# Stripes or honeycomb?

**Lecturer:** Model a Cu film of fixed thickness, two to four layers, on the basal plane of Ru. It may stay uniform (energy zero), carry parallel dislocation walls a distance $d$ apart, or carry a regular honeycomb of walls with side $l$. An isolated wall costs $\zeta$ per length, misfit relief included, so $\zeta$ may be negative. A vertex costs $\Lambda$. Facing walls repel with $b/d^2$ per length, $b>0$.

**Student:** Why should vertices matter? Both patterns use the same walls.

**Lecturer:** Count one cell. A hexagon has area $3\sqrt3\,l^2/2$ and owns three edges and two vertices. Its three pairs of opposite edges lie $d=\sqrt3\,l$ apart. Hence, per area,

$$e_s=\frac{\zeta}{d}+\frac{b}{d^3},\qquad e_h=\frac{2\zeta}{\sqrt3\,l}+\frac{4\Lambda}{3\sqrt3\,l^2}+\frac{2b}{3\sqrt3\,l^3}.$$

With $\rho=1/d$ and $g=2\Lambda/\sqrt3$,

$$e_s=\zeta\rho+b\rho^3,\qquad e_h=2(\zeta\rho+g\rho^2+b\rho^3).$$

**Student:** Surely nothing forms while walls cost energy.

**Lecturer:** Stripes don't. For $\Lambda<0$, complete the square:

$$e_h=2\rho\left[b(\rho-\rho_*)^2+\zeta-\zeta_*\right],\quad \rho_*=\frac{|\Lambda|}{\sqrt3\,b},\quad \zeta_*=\frac{\Lambda^2}{3b}.$$

At $\zeta_*>0$ the density jumps from zero to $\rho_*$: a first-order transition, with side $l_*=b/|\Lambda|$. For $\zeta<0$, $e_h<2e_s$ at equal $\rho$, so stripes lose there too.

Assume $|\Lambda|=$ 0.3 eV and $b=$ 1 eV nm. Then $\zeta_*=$ 0.030 eV/nm and $l_*=$ 3.33 nm. These are the model's values, not copper's.

**Student:** And if I flip the sign of $\Lambda$?

**Lecturer:** Then $e_s$ and $e_h$ are both positive for $\zeta\ge0$ and $\rho>0$. For $\zeta<0$ the minima lie at

$$\rho_s=\sqrt{\frac{|\zeta|}{3b}},\qquad \rho_h=\frac{\sqrt{g^2+3b|\zeta|}-g}{3b}.$$

At an assumed $|\zeta|=$ 0.01 eV/nm, stripes 17.3 nm apart give −0.385 meV/nm², the honeycomb −0.139 meV/nm². As $\zeta\to0^-$, $e_s\propto-|\zeta|^{3/2}$ lies below $e_h\propto-\zeta^2$, and $\rho_s\to0$: a continuous transition to stripes at $\zeta=0$.

**Student:** So positive $\Lambda$ forbids the honeycomb?

**Lecturer:** No. Put $y=b\rho_h/g$, so $|\zeta|=(g^2/b)(2y+3y^2)$. Equal minimum energies require

$$81y^3+54y^2-9y-8=0,$$

which has one positive root, $y=$ 0.367. Beyond $|\zeta|=$ 0.137 eV/nm the honeycomb wins. The continuous transition concerns the first pattern to appear.

Equating the minimum energies means finding where the two curves below cross, drawn against $|\zeta|$ for $\zeta<0$ with $\Lambda=$ 0.3 eV and $b=$ 1 eV nm held fixed. Stripes lie lower from the onset up to the crossing, and the honeycomb lies lower beyond it.

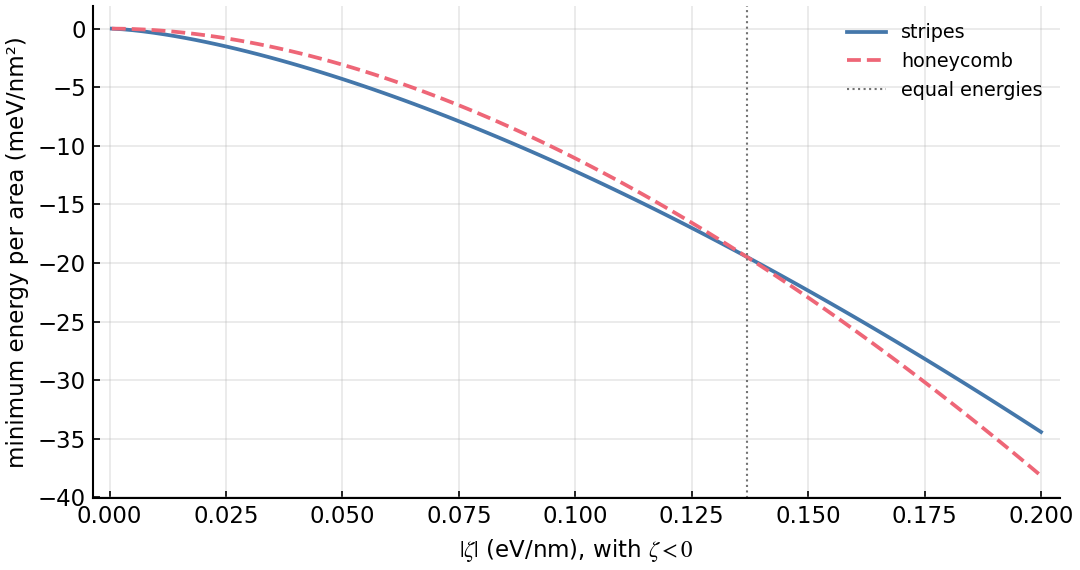

**Student:** You chose $b/d^2$ to make this work.

**Lecturer:** Replace it by any positive, decreasing $r(d)$ with $d\,r(d)\to0$ as $d\to\infty$:

$$e_s=\frac{\zeta+r(d)}{d},\qquad e_h=\frac2d\left[\zeta+r(d)+\frac{2\Lambda}{\sqrt3\,d}\right].$$

- **$\Lambda<0$:** The network starts at $\zeta_*=\max_d\left[2|\Lambda|/(\sqrt3\,d)-r(d)\right]$, provided this maximum exists. It is positive, because the vertex term wins at large $d$. Negative $e_h$ at $\zeta>0$ needs $d<2|\Lambda|/(\sqrt3\,\zeta)$, so the density jumps.
- **$\Lambda>0$:** For $\zeta<0$, $e_h\ge-\sqrt3\,\zeta^2/(4\Lambda)$. Stripes with $d=\varepsilon/|\zeta|$ reach $-(\zeta^2/\varepsilon)[1-d\,r(d)/\varepsilon]$. Fix $\varepsilon<4\Lambda/\sqrt3$: stripes win as $\zeta\to0^-$. Their negative energy needs $r(d)<|\zeta|$, so $d\to\infty$ and the onset is continuous.

The model's $b/d^2$ meets these conditions, and its $\zeta_*=\Lambda^2/(3b)$ is the maximum in the first case.